A camera pixel under uniform light estimates brightness by counting photons. The relative scatter falls as one over the square root of its area, and the pixel's shape doesn't matter. A transistor gate also averages over random events: dopant atoms beneath it and crystal grains in its metal. Their scatter shifts the threshold voltage, at which the channel turns on, from one device to the next.

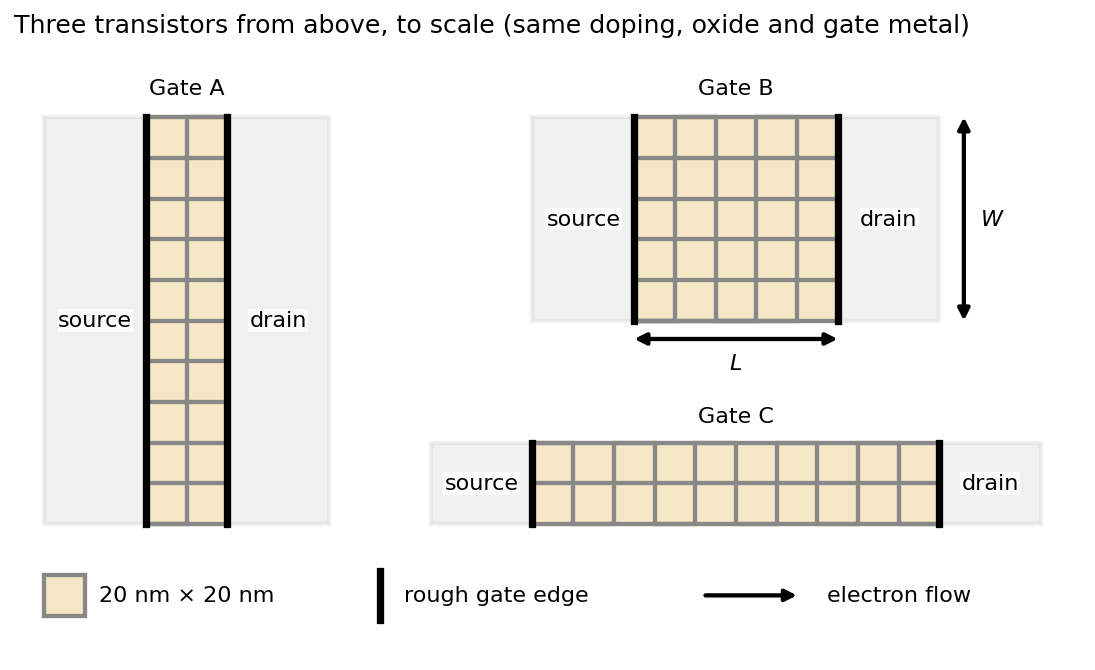

**What carries over.** Count the tiles under each gate. In a first-order model with silicon-like values, dopants and grains together give a threshold spread of $1.222\ \mathrm{mV\,\mu m}/\sqrt{LW}$, where $L$ is the gate length along the electron flow and $W$ the width across it. Only the tile count enters, so two of these very different outlines tie, just as two pixels would.

**What changes.** A pixel has no preferred direction, but a gate does. The black edges cross the electron flow, and their roughness makes the mean gate length vary between devices. A has the longest black edges, so it averages the roughness best: its mean length scatters by 0.66 nm, against 1.17 nm for C. Yet A suffers most. The threshold's sensitivity to length fades as $e^{-L/(21\ \mathrm{nm})}$, and the extra length of C, read along the flow, makes it about 2000 times less sensitive than A.

| Gate | Spread from edges (mV) | Total spread (mV) |
|---|---:|---:|
| A | 6.5 | 15.2 |
| B | 0.5 | 12.2 |
| C | below 0.01 | 13.7 |

The independent sources add as squares, so the edges cost A less than their 6.5 mV might suggest. The estimates leave out three-dimensional electrostatics and current paths that thread between individual dopants.

**Which gate for which job?**

- **A, for current.** At equal voltage above threshold, simple drift transport gives a current proportional to $W/L$. Comparing tiles along a black edge with tiles between the edges puts A a factor of 25 above C. Velocity saturation in the short channel would reduce that lead.
- **B, for matching.** Its larger area wins, and it is already long enough for the edges to hardly count. Two neighbouring B devices will agree best.
- **C, for a small, steady current.** It offers the lowest $W/L$ on less gate area than B, and its threshold barely notices an error in length. If processing shortens every gate by 1 nm, A's threshold moves by about 10 mV, B's by about 0.6 mV and C's by about 0.005 mV.

For a pixel, area would settle the ranking. For a gate, the same tiles can be spent along the flow, to protect the threshold, or across it, to carry current.

Run time: the run behind this needed under 0.01 s on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
